# Polarisation loss in a birefringent mask substrate

**Lecturer:** Linearly polarised light enters a uniformly stressed mask blank. We want the fraction $L$ of the transmitted power that leaves in the orthogonal linear polarisation. The result will be

$$L=\sin^2(2a)\,\sin^2\!\left(\frac{\pi R}{\lambda}\right),\qquad R=C\,S\,h .$$

Here $a$ is the angle from the incoming polarisation to the fast axis, $R$ is the retardance as a length, $\lambda$ is the vacuum wavelength and $h$ is the thickness. $S\ge 0$ is the difference of the two principal stresses in the plane of the blank, and $C>0$ is the stress-optic coefficient.

**Student:** I won't accept a fast axis before I know why the glass has one. What do you assume?

**Lecturer:** These are the premises.

1. The light is a monochromatic plane wave at normal incidence, travelling along $+z$. Fields vary as $e^{i(kz-\omega t)}$.
2. The glass is lossless and non-magnetic. Without stress it is isotropic, with index $n_0$.
3. The stress $\sigma_{ij}$ is uniform through the blank, and tension counts as positive. It changes the relative impermeability $\eta$, defined by $\mathbf E=\eta\,\mathbf D/\varepsilon_0$, linearly. We keep index changes to first order in stress.
4. The two faces together transmit both polarisation modes with the same complex factor $t\neq 0$. Light reflected back and forth inside the blank is left out.
5. The medium behind the blank is isotropic.

## From stress to two indices

**Student:** A stress tensor has six independent components. How does that shrink to one difference $S$?

**Lecturer:** Through isotropy first. In an isotropic solid, the most general linear relation between two symmetric tensors has two constants, here $p$ and $q$:

$$\eta_{ij}=\frac{\delta_{ij}}{n_0^2}+p\,\sigma_{ij}+q\,\delta_{ij}\,\mathrm{tr}\,\sigma .$$

Next comes propagation. For our plane wave, Maxwell's curl equations read

$$\mathbf k\times\mathbf E=\omega\mu_0\mathbf H,\qquad \mathbf k\times\mathbf H=-\omega\mathbf D .$$

Take the cross product of $\mathbf k$ with the first equation and insert the second:

$$\mathbf k\times(\mathbf k\times\mathbf E)=-\omega^2\mu_0\mathbf D .$$

The left side equals $-k^2\mathbf E_\perp$, where $\mathbf E_\perp$ is the part of $\mathbf E$ perpendicular to $z$. With $k=n\omega/c$ and $\mu_0\varepsilon_0c^2=1$ this gives

$$\mathbf D=\varepsilon_0n^2\,\mathbf E_\perp .$$

So $\mathbf D$ is transverse.

**Student:** But stress can tilt $\mathbf E$ out of the transverse plane. Doesn't that spoil a two-component treatment?

**Lecturer:** No, because the equation for $\mathbf D$ closes in the plane. Since $\mathbf D$ has no $z$ component, the transverse part of $\mathbf E=\eta\mathbf D/\varepsilon_0$ involves just the $2\times2$ transverse block $\eta_\perp$. Combining this with the previous line gives

$$\eta_\perp\mathbf D=\frac{1}{n^2}\,\mathbf D .$$

The allowed polarisations are the eigenvectors of $\eta_\perp$. This block is a multiple of the unit matrix plus $p\,\sigma_\perp$, so its eigenvectors are those of the in-plane stress block $\sigma_\perp$. That block is real and symmetric, so two perpendicular eigenvectors exist. Let its eigenvalues be $\sigma_1$ and $\sigma_2$, the in-plane principal stresses. Then

$$\frac1{n_j^2}=\frac1{n_0^2}+q\,\mathrm{tr}\,\sigma+p\,\sigma_j,\qquad j=1,2 .$$

**Student:** The trace still contains the stress along $z$.

**Lecturer:** It shifts both indices, and it drops out of their first-order difference. Write $u=1/n^2$, so that $n=u^{-1/2}$ and $dn/du=-\tfrac12u^{-3/2}$. At $u=1/n_0^2$ this derivative is $-n_0^3/2$. Hence, to first order,

$$n_1-n_2=-\frac{n_0^3p}{2}\,(\sigma_1-\sigma_2).$$

Call the smaller index $n_f$ and the larger $n_s$. The mode with index $n_f$ has the larger phase velocity $c/n_f$, and its polarisation direction is the fast axis. With

$$C=\frac{n_0^3|p|}{2},\qquad S=|\sigma_1-\sigma_2|,$$

we have $n_s-n_f=CS$. The retardance is the difference of the optical paths through the thickness:

$$R=(n_s-n_f)\,h=C\,S\,h .$$

**Student:** And which principal stress marks the fast axis?

**Lecturer:** The sign of $p$ decides. If $p>0$, the algebraically larger stress gives the larger $1/n^2$, hence the smaller index, so the fast axis lies along it. If $p<0$, the fast axis lies along the other principal direction.

## Through the blank

**Lecturer:** Let $\hat x$ be the incoming polarisation and $\hat y$ the orthogonal one. The unit vectors along the fast and slow axes are

$$\hat f=\cos a\,\hat x+\sin a\,\hat y,\qquad \hat s=-\sin a\,\hat x+\cos a\,\hat y .$$

Since $\hat x\cdot\hat f=\cos a$ and $\hat x\cdot\hat s=-\sin a$, the incoming field is

$$E_0\hat x=E_0\left(\cos a\,\hat f-\sin a\,\hat s\right).$$

Each component crosses the blank as a mode of its own and gains the phase $2\pi n_fh/\lambda$ or $2\pi n_sh/\lambda$. Split these phases into a mean and a half-difference:

$$\psi=\frac{\pi(n_f+n_s)h}{\lambda},\qquad \beta=\frac{\pi(n_s-n_f)h}{\lambda}=\frac{\pi R}{\lambda}.$$

The fast phase is $\psi-\beta$ and the slow phase is $\psi+\beta$. The field behind the blank is therefore

$$\mathbf E_{\rm out}=tE_0e^{i\psi}\left(\cos a\,e^{-i\beta}\hat f-\sin a\,e^{i\beta}\hat s\right).$$

**Student:** Inside glass the wavelength is shorter. Shouldn't $\beta$ contain $\lambda/n_0$?

**Lecturer:** The shorter wavelength is already counted. Mode $j$ has the wavelength $\lambda/n_j$ inside, so its phase is $2\pi h/(\lambda/n_j)=2\pi n_jh/\lambda$. Because $R$ is a difference of optical paths, it contains the indices and is divided by the vacuum wavelength. Another factor $n_0$ would count the index twice.

Now project onto $\hat y$, using $\hat f\cdot\hat y=\sin a$ and $\hat s\cdot\hat y=\cos a$:

$$\begin{aligned}
E_y&=tE_0e^{i\psi}\sin a\cos a\left(e^{-i\beta}-e^{i\beta}\right)\\
&=-i\,tE_0e^{i\psi}\sin(2a)\sin\beta .
\end{aligned}$$

The second line uses $e^{-i\beta}-e^{i\beta}=-2i\sin\beta$ and $2\sin a\cos a=\sin(2a)$.

**Student:** I'd do it with powers. A fraction $\cos^2a$ goes into the fast mode, and $\sin^2a$ of that projects onto $\hat y$. The slow mode gives the same product. The total is $2\sin^2a\cos^2a=\tfrac12\sin^2(2a)$, and I never needed $R$.

**Lecturer:** Test your answer at $R=0$. It still predicts leakage, although an isotropic plate leaves the polarisation unchanged. The two contributions come from one coherent wave, so their amplitudes add before squaring. The missing interference term is

$$-2\sin^2a\cos^2a\,\cos(2\beta)=-\tfrac12\sin^2(2a)\cos(2\beta).$$

Adding it to your sum gives

$$\tfrac12\sin^2(2a)\left[1-\cos(2\beta)\right]=\sin^2(2a)\sin^2\beta ,$$

which agrees with $|E_y|^2/|tE_0|^2$.

**Student:** That also explains why the sine contains $\pi R/\lambda$ although the phase difference is $2\pi R/\lambda$.

**Lecturer:** Yes. The half-angle identity $1-\cos(2\beta)=2\sin^2\beta$ turns the full phase difference $2\beta$ into half of it.

## The total power

**Student:** You have divided by $|tE_0|^2$. How do I know that this is the transmitted power?

**Lecturer:** Project onto $\hat x$ as well, with $\hat f\cdot\hat x=\cos a$ and $\hat s\cdot\hat x=-\sin a$:

$$\begin{aligned}
E_x&=tE_0e^{i\psi}\left(\cos^2a\,e^{-i\beta}+\sin^2a\,e^{i\beta}\right)\\
&=tE_0e^{i\psi}\left[\cos\beta-i\cos(2a)\sin\beta\right].
\end{aligned}$$

Squaring the modulus gives

$$\begin{aligned}
\frac{|E_x|^2}{|tE_0|^2}&=\cos^2\beta+\cos^2(2a)\sin^2\beta\\
&=1-\sin^2(2a)\sin^2\beta .
\end{aligned}$$

The two fractions add to one. The exit medium is isotropic, so irradiance is the same multiple of $|E_x|^2$ and $|E_y|^2$ for the two polarisations. Therefore

$$L=\frac{|E_y|^2}{|E_x|^2+|E_y|^2}=\sin^2(2a)\sin^2\!\left(\frac{\pi R}{\lambda}\right),$$

and with the stress inserted,

$$L=\sin^2(2a)\sin^2\!\left(\frac{\pi C S h}{\lambda}\right).$$

The common factor $t$ has cancelled. $L$ is a fraction of the transmitted power, and reflection at the faces is not included in it.

## Objections to the result

**Student:** Suppose someone labels the slow axis as fast. Is the prediction ruined?

**Lecturer:** The error replaces $a$ by $a+\pi/2$. Then $\sin(2a)$ changes sign and its square stays the same. The leaked fraction is unchanged.

**Student:** Perhaps the blank merely rotates the polarisation. Then I could rotate my reference direction and recover everything.

**Lecturer:** Take $a=\pi/4$. The components become

$$E_x=tE_0e^{i\psi}\cos\beta,\qquad E_y=-i\,tE_0e^{i\psi}\sin\beta .$$

The factor $-i$ puts them a quarter period apart. For $0<\beta<\pi/2$ both are nonzero, so the light is elliptical. An ideal linear analyser at angle $\theta$ from $\hat x$ passes the fraction

$$\begin{aligned}
P(\theta)&=\left|\cos\theta\cos\beta-i\sin\theta\sin\beta\right|^2\\
&=\cos^2\theta\cos^2\beta+\sin^2\theta\sin^2\beta .
\end{aligned}$$

This is a weighted mean of $\cos^2\beta$ and $\sin^2\beta$. For $\beta<\pi/4$ its largest value is $\cos^2\beta$, reached at $\theta=0$. Turning the reference direction recovers nothing in that range.

**Student:** Then I'll make the blank half as thick at the same stress and halve the leakage.

**Lecturer:** You gain more than that when $\beta$ is small. Since $R\propto h$, halving $h$ halves $\beta$. For $\sin(2a)\ne0$ and $0<\beta<\pi$, the ratio of the old leakage to the new one is

$$\frac{\sin^2\beta}{\sin^2(\beta/2)}=4\cos^2(\beta/2),$$

which tends to 4 as $\beta\to0$. Amplitude leakage is linear in small retardance, and power leakage is quadratic.

**Student:** I may not know the axis direction. What can I specify then?

**Lecturer:** Use the worst orientation. Because $\sin^2(2a)\le1$, with equality at $a=\pi/4$,

$$L\le\sin^2\!\left(\frac{\pi R}{\lambda}\right)\le\left(\frac{\pi R}{\lambda}\right)^2 .$$

The last step uses $|\sin\beta|\le|\beta|$. For $0\le R\le\lambda/2$ the middle expression increases with $R$. In that range, a leakage limit $L_{\max}$ between 0 and 1 is met at every orientation if and only if

$$R\le R_{\max}=\frac{\lambda}{\pi}\arcsin\sqrt{L_{\max}} .$$

## A blank at 193 nm

**Student:** Put numbers in. My fused silica blank is specified with 10 nm of retardance at 193 nm.

**Lecturer:** Treat it as a uniform model blank and take the worst orientation, $a=\pi/4$. The half phase difference is

$$\beta=\frac{\pi R}{\lambda},$$

which equals 0.1628 rad. The leaked fraction is $L=\sin^2\beta$, or 0.0263. Thus 2.63% of the transmitted power is in the orthogonal polarisation, and 97.4% remains in the original one.

**Student:** And if I allow a leaked fraction of 0.01 at any orientation?

**Lecturer:** Then $R_{\max}$ is 6.15 nm, so this blank fails the limit.

The curve for $a=\pi/4$ is the first to reach the limit as the retardance grows, and it does so at $R_{\max}$. Plotted is the leaked fraction $L$ against $R$ for three angles $a$, with the wavelength held at 193 nm and the limit at 0.01. At $a=\pi/12$ your 10 nm would still pass, but you can count on that only if you know the axis direction.

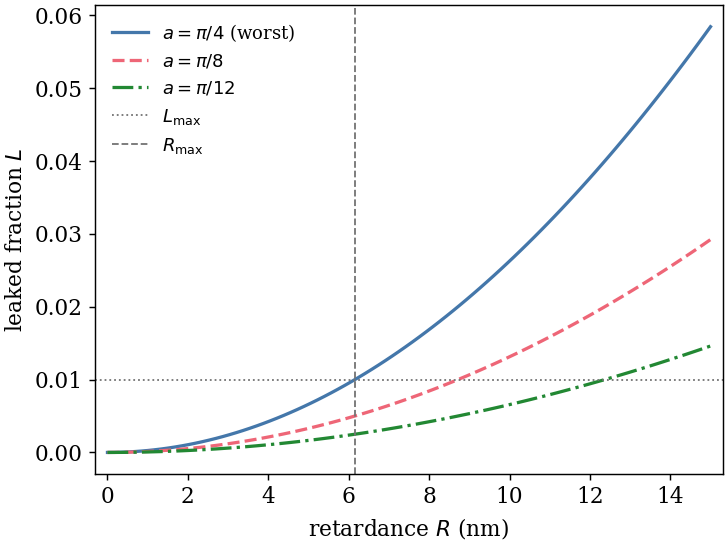

**Student:** What stress produces the specified retardance?

**Lecturer:** Prescribe a thickness of 6.35 mm and an assumed stress-optic coefficient of 3 × 10⁻¹² Pa$^{-1}$. Solving $R=CSh$ gives

$$S=\frac{R}{C\,h},$$

which is 5.25 × 10⁵ Pa. This stress belongs to the model, because it rests on the assumed $C$. The leaked fraction follows from the specified $R$, $\lambda$ and $a$ and does not depend on that assumption.